Dear colleague,

Place your STM tip above a single trap on a gate oxide. Model the trap as one spinless level, coupled to tip (L) and substrate (R) by bias-independent golden-rule rates Γ_L and Γ_R, with Γ = Γ_L + Γ_R and ħΓ ≪ k_BT. Put the level midway between the chemical potentials, the tip's being higher by eV, with e, V > 0. With v = eV/k_BT, the occupations at the level's energy are f = 1/[1 + exp(−v/2)] in the tip and g = 1 − f in the substrate.

To count the net number n of electrons entering the substrate in time t, give its tunnelling amplitude phases ±λ/2 on the two branches of the closed time path. These cancel in loss terms, whose vertices share a branch; jump terms, which join the branches, acquire z = exp(iλ) or 1/z. The empty and filled weights obey

dP₀/dt = −(Γ_L f + Γ_R g)P₀ + (Γ_L g + Γ_R f z)P₁,
dP₁/dt = (Γ_L f + Γ_R g/z)P₀ − (Γ_L g + Γ_R f)P₁.

At long times ⟨exp(iλn)⟩ = P₀ + P₁ ∝ exp(θt), where θ is the eigenvalue vanishing at λ = 0:

θ² + Γθ = pΓ²[f²(z − 1) + g²(1/z − 1)], p = Γ_LΓ_R/Γ² ≤ 1/4.

Its derivatives with respect to iλ at zero are the cumulant rates c₁, c₂, giving the current I = ec₁ and Fano factor F = c₂/c₁:

I = eΓp tanh(v/4), F = coth(v/2) − 2p tanh(v/4).

Dimensionally, 1/Γ sets the time unit and eΓ the current unit, leaving three parameters: v, r = Γ_L/Γ_R and x = Γt.

Bias. Expanding for v ≪ 1,

I ≈ (eΓpv/4)(1 − v²/48), F ≈ 2/v + (1/6 − p/2)v,

and for v ≫ 1,

I ≈ eΓp[1 − 2exp(−v/2)], F ≈ 1 − 2p + 4p exp(−v/2).

The leading current asymptotes cross at v = 4. With s = tanh(v/4), the condition F = 1 reads (1 − s)² = 4ps², so the noise turns sub-Poissonian above

V* = (2k_BT/e) ln(1 + 1/√p).

Asymmetry. From here on take v → ∞, so that

θ = −Γ/2 + √[Γ²/4 + Γ_LΓ_R(z − 1)],
I = eΓ_LΓ_R/Γ,
F = (Γ_L² + Γ_R²)/Γ² = [1 + tanh²(½ ln r)]/2 ≥ 1/2.

For r ≪ 1, θ ≈ Γ_L(z − 1)(1 − rz): a Poisson process with corrections I ≈ eΓ_L(1 − r) and F ≈ 1 − 2r. For r ≫ 1, exchange L and R and replace r by 1/r. Around the crossover r = 1, F ≈ 1/2 + (ln r)²/8.

Counting time. Start in the stationary state. Each exit empties the trap, so a time τ later the exit rate is c₁[1 − exp(−Γτ)]. Summing over pairs of exits gives

Var n = c₁t − 2c₁² ∫₀ᵗ (t − τ) exp(−Γτ) dτ,
F(t) = Var n/⟨n⟩ = 1 − 2p + 2p[1 − exp(−x)]/x.

For x ≪ 1, F(t) ≈ 1 − px; for x ≫ 1, F(t) ≈ 1 − 2p + 2p/x. The initial tangent meets the plateau at t* = 2/Γ.

Numbers. At 5 K and 0.1 V, v = 232. With an assumed Γ_R = 10⁸ s⁻¹, the model gives

r = 0.01: I = 0.159 pA, F = 0.980, V* = 2.07 mV, t* = 19.8 ns;
r = 1: I = 8.01 pA, F = 0.500, V* = 0.947 mV, t* = 10 ns;
r = 10: I = 14.6 pA, F = 0.835, V* = 1.29 mV, t* = 1.82 ns.

The largest ħΓ/k_BT is 0.0017, within the premise.

The bias V, swept at 5 K for these three ratios r, takes the long-time Fano factor in the plot from the common thermal limit 2/v down to the plateaus 1 − 2p. Equal rates cross the Poisson line first, at V* = 0.947 mV, and fall to 1/2. For r = 0.01 you must reach 2.07 mV, and F then settles only just below the line, at 0.980.

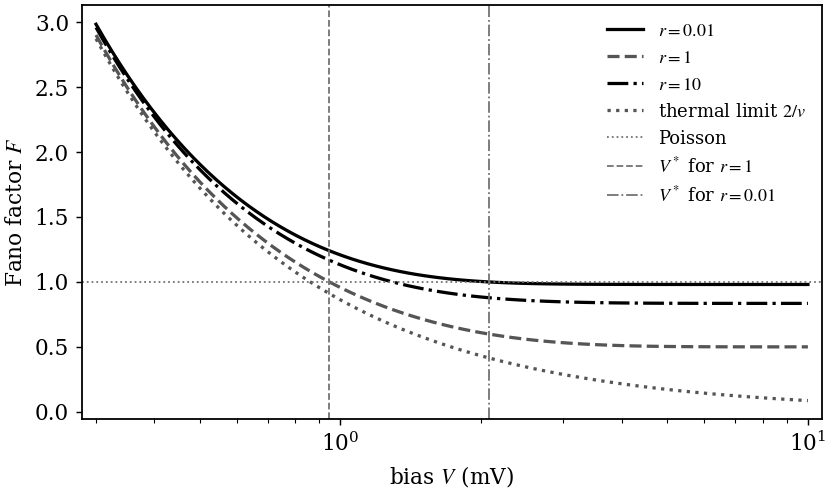

Finally, let r = exp(−2κd), with d the tip height above the point of equal rates, κ = √(2mφ)/ħ and m the electron mass. An assumed barrier φ = 4 eV gives κ = 10.2 nm⁻¹. As you lower the tip, F = [1 + tanh²(κd)]/2 traces a dip whose full width at half depth is 2 artanh(1/√2)/κ = 0.172 nm. At its bottom I = eΓ_R/2, so your current there measures the escape rate through the oxide.